Enthalpy minimum and fixed-volume relaxation as dual problems

1. Conventions and statement

A crystal is described by a 3 × 3 matrix h, whose columns are the lattice vectors, and by the fractional coordinates s_I of the N atoms in the cell. The positions are r_I = h s_I and the volume is V = det h > 0. The energy per cell, E(h, s), is that of static nuclei at zero temperature. We take it to be continuously differentiable and unchanged by rigid translations and rotations.

A strain ε acts on the current cell as h → (1 + ε)h at fixed s, where 1 in a matrix expression is the unit matrix. Stress and forces are defined by

σ_ij = (1/V) ∂E/∂ε_ij at ε = 0,   F_I = −∂E/∂r_I at fixed h.   (1)

With this sign tension is positive. An antisymmetric ε is an infinitesimal rotation and leaves E unchanged to first order, so σ is symmetric. From here on all strains are symmetric. With the notation σ:ε = Σ_ij σ_ij ε_ij, the first variation of the energy is

dE = V σ:dε − Σ_I F_I·(h ds_I).   (2)

The stress splits into a mean pressure p and a traceless deviator τ:

σ = −p 1 + τ,   p = −tr σ/3.   (3)

Two relaxations are to be compared. In the first, an external pressure P is prescribed and the enthalpy H = E + PV is minimised over h and s, with minimum value H*(P). We shall show that at this minimum

F_I = 0,   σ = −P 1,   dH*/dP = V.   (4)

In the second, the volume is prescribed and E is minimised over the cell shape and s, with minimum value E*(V). At this minimum

F_I = 0,   τ = 0,   p = −dE*/dV,   (5)

and p, which need not vanish, is the Lagrange multiplier of the volume constraint. Under a convexity condition that each derivation supplies, the two problems have the same solution when P = p, and their values form a Legendre pair:

H*(P) = E*(V) + PV.   (6)

A relaxation at fixed volume has to move through cells of equal volume. For a traceless strain ε we shall find

det(1 + ε) = 1 − ½ tr(ε²) + det ε,   det exp(ε) = 1.   (7)

The linear step therefore changes the volume by the fraction −½ tr(ε²) at second order, while the exponential step conserves it at any step size.

2. First derivation: Lagrange multiplier and implicit differentiation

Coordinates. Choose a reference cell h₀. By the polar decomposition, every cell of positive volume is a rotation of (1 + ε)h₀ with ε symmetric, so the six components of ε describe the cell. Translations are removed by holding s₁ fixed. Translation invariance makes the forces sum to zero, so F₁ vanishes when the other forces do. The strain and the remaining fractional coordinates form a vector q with 3(N + 1) components, and ∇ denotes the gradient with respect to q. In this derivation E is twice continuously differentiable and the minima are local ones.

Expanding the determinant in principal minors gives, for any ε,

det(1 + ε) = 1 + tr ε + ½[(tr ε)² − tr(ε²)] + det ε.   (8)

The linear term shows that

dV = V tr(dε) = V 1:dε.   (9)

Hence the vector g = ∇V is nonzero. Stationarity does not depend on the choice of coordinates, so we may take the cell under examination as the reference and use (2) and (9) there.

Prescribed pressure. Adding P times (9) to (2),

dH = V (σ + P 1):dε − Σ_I F_I·(h ds_I).   (10)

At a minimum this vanishes for every symmetric dε and every ds_I. Since σ + P 1 is symmetric and h is invertible, σ = −P 1 and F_I = 0.

These conditions read ∇E + P g = 0. Suppose that the Hessian A = ∇∇E + P ∇∇V is positive definite. The implicit function theorem then gives a differentiable branch of minima q(P), along which

dH*/dP = V + (∇E + P g)·dq/dP = V.

This completes (4). Differentiating the stationarity condition itself gives A dq/dP = −g, and therefore

dV/dP = −gᵀA⁻¹g < 0.   (11)

Prescribed volume. Because g ≠ 0, the Lagrange multiplier theorem applies to the constraint V(q) = V̄. At a constrained minimum there is a number λ for which E + λ(V − V̄) is stationary:

∇E + λ g = 0,   V(q) = V̄.   (12)

The first equation is the vanishing of (10) with λ in place of P, so F_I = 0 and σ = −λ 1. The traceless part of the stress equation is τ = 0, which puts five conditions on the geometry. Its trace puts no further condition on the geometry and fixes the multiplier:

λ = −tr σ/3 = p.

Now let A be the Hessian formed with λ in place of P, and suppose that wᵀAw > 0 for every nonzero w with gᵀw = 0, that is, for all displacements that keep the volume to first order. The Jacobian of (12) with respect to (q, λ) is then nonsingular. Indeed, a null vector (w, μ) would satisfy Aw + μg = 0 and gᵀw = 0. Multiplying the first equation by wᵀ gives wᵀAw = 0, so w = 0, and then μ = 0. The implicit function theorem gives a differentiable branch q(V), λ(V), where we drop the bar on V.

Write u = dq/dV. Differentiating the two equations (12) along the branch gives

Au = −(dλ/dV) g,   gᵀu = 1.   (13)

It follows that

dE*/dV = ∇E·u = −λ gᵀu = −λ,

which completes (5).

Equivalence. The two problems have the same stationarity equations when P = λ. It remains to compare their second variations. Any displacement can be written as δq = w + αu, with α = gᵀδq and gᵀw = 0. By (13), wᵀAu = 0 and uᵀAu = −dλ/dV = d²E*/dV². The cross term drops out, and

δqᵀA δq = wᵀAw + α² d²E*/dV².   (14)

The first term is positive for w ≠ 0 by assumption. Thus A is positive definite if and only if the relaxed bulk modulus

B* = V d²E*/dV²

is positive. In that case the fixed-volume minimum is also an enthalpy minimum at P = p, and evaluating H there gives (6). Conversely, a positive definite A is positive on the subspace gᵀw = 0, so an enthalpy minimum is a minimum at its own volume. The maps V → P = −dE*/dV and P → V = dH*/dP are inverse to each other, so

d²H*/dP² = dV/dP = −V/B*.   (15)

Comparison with (11) gives B* = V/(gᵀA⁻¹g).

Finite steps. Setting tr ε = 0 in (8) gives the first part of (7). For the second part let f(t) = det exp(tε), with ε arbitrary. Since exp((t + δt)ε) = exp(δt ε) exp(tε), equation (8) gives f(t + δt) = [1 + δt tr ε + O(δt²)] f(t). Hence df/dt = (tr ε) f with f(0) = 1, and

det exp(ε) = exp(tr ε),

which equals 1 for a traceless strain.

3. Second derivation: nested minimisation and comparison inequalities

This derivation starts again from (1)–(3). It introduces no multiplier and differentiates no branch of solutions. The minima are now global, and we assume that they are attained for every V > 0 and for every P in an open interval. The method is to compare a minimiser with trial configurations built from it.

Deformations that keep the volume. A symmetric strain has real eigenvalues ε₁, ε₂, ε₃ and orthogonal principal axes. The map exp(ε) stretches these axes by the factors exp(ε_k), and so multiplies the volume by exp(ε₁ + ε₂ + ε₃). For a traceless strain this factor is 1. The map 1 + ε multiplies the volume by

(1 + ε₁)(1 + ε₂)(1 + ε₃) = 1 + (ε₁ε₂ + ε₂ε₃ + ε₃ε₁) + ε₁ε₂ε₃,

where the zero trace has been used. Squaring ε₁ + ε₂ + ε₃ = 0 shows that the bracket on the right equals −½(ε₁² + ε₂² + ε₃²). This proves (7).

If the three stretches 1 + ε_k are positive, their arithmetic mean is 1, and the inequality of the arithmetic and geometric means makes their product less than 1 unless ε = 0. Every such nonzero traceless linear step shrinks the cell. The volume errors of successive steps therefore accumulate, whatever the directions of the steps.

Forces and deviator. Let (h, s) minimise E at volume V. For any traceless symmetric η, the cells exp(tη)h have the same volume for all t and are admissible trial cells. The energy along this curve is least at t = 0, so its slope there is zero. Since exp(tη) = 1 + tη + O(t²), equation (2) gives the slope as V σ:η = V τ:η. Choose η = τ. Then τ:τ = 0, and so τ = 0.

Next keep the cell and move each atom by tF_I. The volume is again unchanged, and the slope of the energy is −Σ_I |F_I|². It too must be zero, so every force vanishes.

Mean pressure. Scale the minimiser uniformly to a trial volume W, without relaxing it, and call its energy

φ(W) = E((W/V)^(1/3) h, s).

At W = V a change dW is the strain dε = (1/3)(dW/V) 1, and (2) gives

dφ/dW = tr σ/3 = −p at W = V.   (16)

The scaled configuration is one of the competitors at volume W, so

φ(W) ≥ E*(W),   φ(V) = E*(V).   (17)

The difference φ − E* thus has a minimum at W = V. Wherever E* is differentiable the two slopes agree, and dE*/dV = −p. This proves (5).

Prescribed pressure. Every configuration has some volume, and the term PV is the same for all configurations of that volume. The minimisation of H can therefore be done in two stages:

H*(P) = min over V of [E*(V) + PV].   (18)

Let V_P be the volume of a configuration that minimises H. This configuration also minimises E at V_P, since a configuration with the same volume and lower energy would have lower enthalpy. It therefore has F_I = 0 and τ = 0, and it satisfies (6). Scaling it uniformly and using (17) and (18),

φ(W) + PW ≥ E*(W) + PW ≥ H*(P),

with equality throughout at W = V_P. The left side has its minimum there, so dφ/dW = −P. By (16), p = P, and hence σ = −P 1. No derivative of E* was needed for this step.

Slope of the enthalpy. Take two pressures P₁ < P₂, with minimisers of volumes V₁ and V₂. Using each minimiser as a trial configuration at the other pressure gives

H*(P₂) ≤ H*(P₁) + (P₂ − P₁)V₁,
H*(P₁) ≤ H*(P₂) − (P₂ − P₁)V₂.

Together these read

V₂ ≤ [H*(P₂) − H*(P₁)]/(P₂ − P₁) ≤ V₁.   (19)

The volume therefore does not increase with pressure. At a pressure where V_P is continuous, the two bounds close on each other as the interval shrinks, and dH*/dP = V_P. This proves (4).

The inverse transform. Equation (18) implies E*(V) ≥ H*(P) − PV for all V and P, with equality if and only if V is a minimising volume at P. Geometrically, the straight line H*(P) − PV lies nowhere above the graph of E* and touches it at V_P. Such a line is called a supporting line. At every volume where E* has a supporting line with −slope in the pressure interval,

E*(V) = max over P of [H*(P) − PV].   (20)

Equations (18) and (20) express the duality, and the maximising P in (20) is the mean pressure of the fixed-volume solution. If E* is convex and differentiable, each of its tangents is a supporting line, and the two relaxations give the same equation of state.

Suppose instead that two volumes V_a < V_b both minimise (18) at one pressure P_t. Equality of their enthalpies gives the common-tangent condition

P_t = −[E*(V_b) − E*(V_a)]/(V_b − V_a).

By (19), the difference quotients of H* are at least V_b just below P_t and at most V_a just above it, so H* has a kink. Consider a volume between V_a and V_b at which E* lies above the chord joining these two points. It has no supporting line, because a line that is not above E* at either end is not above the chord in between. Fixed-volume relaxation at that volume still gives zero forces and an isotropic stress, but no pressure makes this state the global enthalpy minimum.

4. The axial ratio of a model hexagonal metal

Consider a model wiring metal with the hexagonal close-packed structure. Its two-atom cell has lattice parameters a and c and volume V = (√3/2)a²c. Each atom lies on a threefold axis parallel to c and in a mirror plane perpendicular to it. No nonzero vector is invariant under both operations, so the forces vanish. The threefold axis also makes the stress diagonal, σ = diag(σ_a, σ_a, σ_c). The deviator is then itself a strain that keeps the cell hexagonal, and both derivations carry over to minimisation among hexagonal cells, to which the model is confined.

Use the coordinates

x = ln(V/V₀),   y = ln[(c/a)/γ₀],

where V₀ and γ₀ are the volume and axial ratio at zero pressure. Then dx = 2 d ln a + d ln c and dy = d ln c − d ln a, while (2) reads dE = V(2σ_a d ln a + σ_c d ln c). Comparing coefficients gives Vσ_a = ∂E/∂x − ½ ∂E/∂y and Vσ_c = ∂E/∂x + ∂E/∂y, or

p = −(1/V) ∂E/∂x,   σ_c − σ_a = (3/2)(1/V) ∂E/∂y.   (21)

We assume the energy

E = V₀ [(B/4)(exp(−3x)/3 + exp(x) − 4/3) + Dxy + ½Ky²],   (22)

with the assumed parameters V₀ = 30 Å³, γ₀ = 1.6, B = 200 GPa, K = 150 GPa and D = 30 GPa. Here K is the stiffness against a change of shape and D couples shape to volume. All numbers below belong to this model. From (21),

p = (B/4)(exp(−4x) − 1) − Dy exp(−x),
σ_c − σ_a = (3/2)(Dx + Ky) exp(−x).   (23)

At fixed volume the deviator vanishes at y* = −Dx/K, which is the minimum over y because K > 0. The axial ratio along the equation of state is therefore

c/a = γ₀ (V/V₀)^(−D/K).   (24)

Substituting y* into (22) and (23) gives

E* = V₀ [(B/4)(exp(−3x)/3 + exp(x) − 4/3) − ½(D²/K)x²],
P = (B/4)(exp(−4x) − 1) + (D²/K) x exp(−x).   (25)

The second line was obtained from the trace of the stress. Differentiating the first line, with d/dV = (1/V) d/dx, gives the same expression for −dE*/dV, as (5) requires. A further derivative gives

B* = −dP/dx = exp(−4x) [B − (D²/K)(1 − x) exp(3x)].   (26)

The function (1 − x) exp(3x) has its largest value, exp(2)/3, at x = 2/3. Hence E* is strictly convex at all volumes if D²/(BK) < 3 exp(−2) = 0.406. The assumed parameters give D²/(BK) = 0.030, so the condition holds. For P > −B/4 the function E* + PV also grows without bound as V → 0 and as V → ∞. Each fixed-volume solution is then the unique enthalpy minimum at its own pressure. Equations (6) and (24)–(26) give the following values per cell.

V/V₀     c/a      P (GPa)    E* (eV)    H* (eV)    B* (GPa)
0.95     1.616    11.1       0.050      2.017      239
0.90     1.634    25.5       0.218      4.516      297
0.85     1.653    44.6       0.542      7.646      375
0.80     1.673    70.4       1.074      11.619     479

Between the last two rows the difference quotient of H* with respect to P is 24.71 Å³. It lies between the two volumes, 24.00 Å³ and 25.50 Å³, in agreement with (19).

Each straight line in the figure touches the convex curve $E^*(V)$ of (25) at a single volume and lies below it everywhere else. The lines are $H^*(P) - PV$ at the tabulated pressures $P$ = 25.5 GPa and 70.4 GPa, and their points of contact, $V_P$ = 27.00 Å³ and 24.00 Å³ respectively, are where the two relaxations give the same structure. As the pressure rises the line steepens and the contact moves to smaller volume, so that $E^*$ is the upper envelope of all such lines, as (20) states.

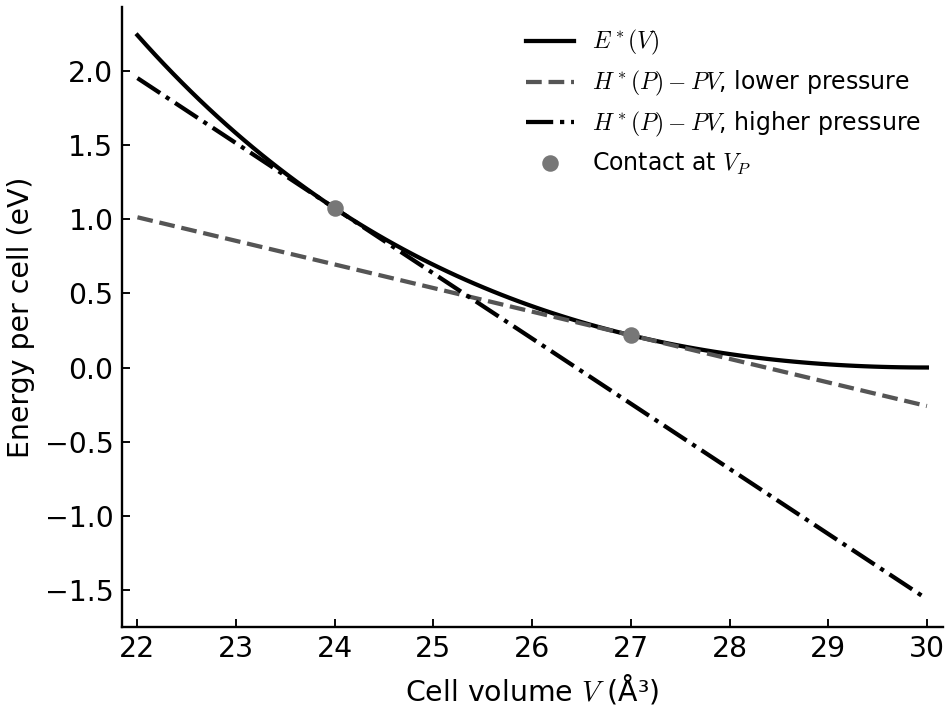

To see the effect of the step rule, compress the cell uniformly to the volume of the last row, keeping c/a = γ₀. By (23) it carries a stress difference σ_c − σ_a = −12.6 GPa, and its energy exceeds E* by ½V₀(D²/K)x² = 28.0 meV. The shape is to be relaxed by one step along ε = diag(−t/2, −t/2, t).

The exponential step multiplies c/a by exp(3t/2). With t = 2y*/3 = 0.0298 it reaches the relaxed ratio at the prescribed volume. The linear step multiplies c/a by (1 + t)/(1 − t/2) and reaches the same ratio for t = 2(exp(y*) − 1)/(2 + exp(y*)) = 0.0300. By (7), it also changes the volume by

ΔV/V = −3t²/4 + t³/4 = −6.67 × 10⁻⁴.

Evaluated with (23), the mean pressure of this smaller cell is higher than the tabulated pressure by 0.325 GPa.

5. What each route assumes

Both routes assume a single differentiable energy E(h, s), invariant under translations and rotations, of which the forces and the stress are the derivatives (1). Both take the load to be hydrostatic, so that it enters through PV. The conclusion τ = 0 requires that the cell be free to deform along its own deviator. If the traceless strains are restricted to a subspace, the same variations give τ:η = 0 for each η in that subspace and leave the other components of τ undetermined. The step formulas (7) are matrix identities and need no assumption about the energy.

The first route assumes continuous second derivatives and a nondegenerate local minimum. At prescribed pressure A must be positive definite, and at prescribed volume it must be positive on the displacements with gᵀw = 0. No comparison with distant configurations is made, so the results hold on each such branch separately, metastable branches included. The condition for duality is local, B* > 0. Where B* < 0, equation (14) shows that the fixed-volume minimum is a saddle point of the enthalpy, with u as a direction of descent. The second derivatives also supply the response formulas (11) and (15).

The second route assumes first derivatives and the existence of global minima. It needs no Hessian and no smooth dependence of the minimiser on P or V, so it covers degenerate minima and jumps between structures. Its stress conditions hold at every minimiser. The formula p = −dE*/dV additionally requires E* to be differentiable at that volume, and dH*/dP = V requires V_P to be continuous at that pressure. The condition for duality is global: E* must have a supporting line at the volume in question.

The two conditions differ at a volume between the contact points V_a and V_b of a common tangent if, at that volume, B* > 0 and E* lies above the tangent. There the first route gives a local enthalpy minimum, and the second shows that another configuration has lower enthalpy at the same pressure. When the premises of both routes hold and E* is convex with B* > 0 throughout, as in the model (22), the two conditions are met at every volume and the two relaxations trace the same curve of structures.